# Carbon in ferrite: how many sites does one atom block?

## Problem

A calculation places carbon on the interstitial sites of ferrite, with $b=3$ sites per iron atom. The body-centred lattice is held fixed at every composition, and $T=$ 1000 K. The atom ratio $\theta=n_\mathrm{C}/n_\mathrm{Fe}$ is set without error. The output is the carbon chemical potential $\mu$, measured from a fixed carbon reservoir. These readings were made for this exercise and rounded as data are:

| Reading | $\theta$ | $\mu$ (meV) |
|---|---|---|
| 1 | 0.02 | 271.3 |
| 2 | 0.05 | 354.6 |
| 3 | 0.08 | 399.9 |

Each $\mu$ has an independent standard uncertainty $\sigma=$ 0.3 meV, rounding included. Find the free energy $g$ per carbon atom, without its configurational part, and the number $z$ of sites that one atom removes, its own included. Use readings 1 and 3, and keep reading 2 as a check.

## Model

Let $g$ be independent of composition, and let the blocked groups not overlap. For $n$ carbon atoms among $N$ iron atoms, the number of arrangements is

$$W_n=\frac{1}{n!}\prod_{i=0}^{n-1}(bN-zi).$$

With $G=ng-k_BT\ln W_n$, adding one atom at fixed $N$ gives, for large $N$ at fixed $\theta=n/N$,

$$\mu=g+k_BT\ln\frac{\theta}{b-z\theta}.$$

Define $a=e^{\mu/k_BT}$ and $K=e^{g/k_BT}$. Then, with the mole fraction $x=\theta/(1+\theta)$,

$$a=\frac{K\theta}{b-z\theta}=\frac{Kx}{b-(b+z)x}.$$

## Inference

Inverting the activity gives a straight line in $1/\theta$:

$$\frac1a=\frac{b}{K}\,\frac1\theta-\frac{z}{K}.$$

Two readings fix both parameters:

$$K=b\,\frac{1/\theta_1-1/\theta_3}{1/a_1-1/a_3},\qquad z=\frac{b}{\theta_1}-\frac{K}{a_1}.$$

The readings give $a_1=$ 23.3 and $a_3=$ 104, hence $K=$ 3380, $g=k_BT\ln K=$ 700.2 meV and $z=$ 4.87.

## Errors

To first order, a change in each reading obeys

$$d\mu_i=dg+k_BT\,\frac{\theta_i}{b-z\theta_i}\,dz=dg+k_BT\,\frac{a_i}{K}\,dz.$$

Solving the pair for $i=1,3$:

$$dz=\frac{K}{k_BT}\,\frac{d\mu_3-d\mu_1}{a_3-a_1},\qquad dg=\frac{a_3\,d\mu_1-a_1\,d\mu_3}{a_3-a_1}.$$

Independent errors add in quadrature:

$$\sigma_z=\frac{\sqrt2\,K\sigma}{k_BT\,(a_3-a_1)},\qquad \sigma_g=\sigma\,\frac{\sqrt{a_1^2+a_3^2}}{a_3-a_1}.$$

So $\sigma_z=$ 0.21 and $\sigma_g=$ 0.4 meV. An error common to both readings cancels from $z$ and passes in full into $g$.

## Check and answer

At $\theta_2$ the fitted model predicts 354.7 meV, which differs from reading 2 by less than $\sigma$.

Which whole number of blocked sites per carbon atom fits the readings best? The plot shows $\mu-k_BT\ln(\theta/b)$ at $T=$ 1000 K and $b=3$ for four values of $z$, with $g$ chosen for each so that its curve passes through reading 1. Readings 2 and 3 both lie closest to the curve for $z=5$ and well above the one for $z=1$.

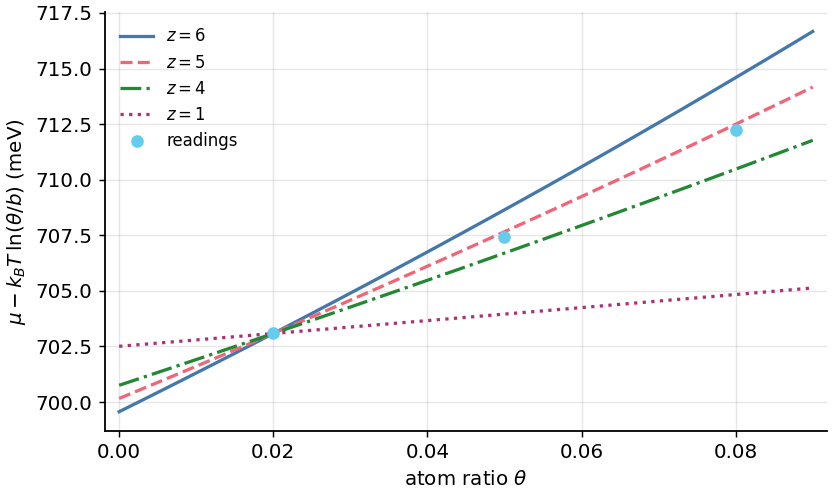

- **Blocking:** $z=$ 4.87 ± 0.21. The value $z=1$, where an atom removes its own site alone, lies more than ten $\sigma_z$ away. If $z$ is an integer, 5 is the one value within two $\sigma_z$: the atom's own site and four others.
- **Free energy:** $g=$ 700.2 ± 0.4 meV relative to the reservoir.
- **Dilute limit:** $\varepsilon=\left.d\ln(a/x)/dx\right|_{x\to0}=1+z/b=$ 2.62 ± 0.07.
- **Saturation:** in the model $a$ diverges at $\theta=b/z=$ 0.62 ± 0.03, where the uncertainty is $b\sigma_z/z^2$.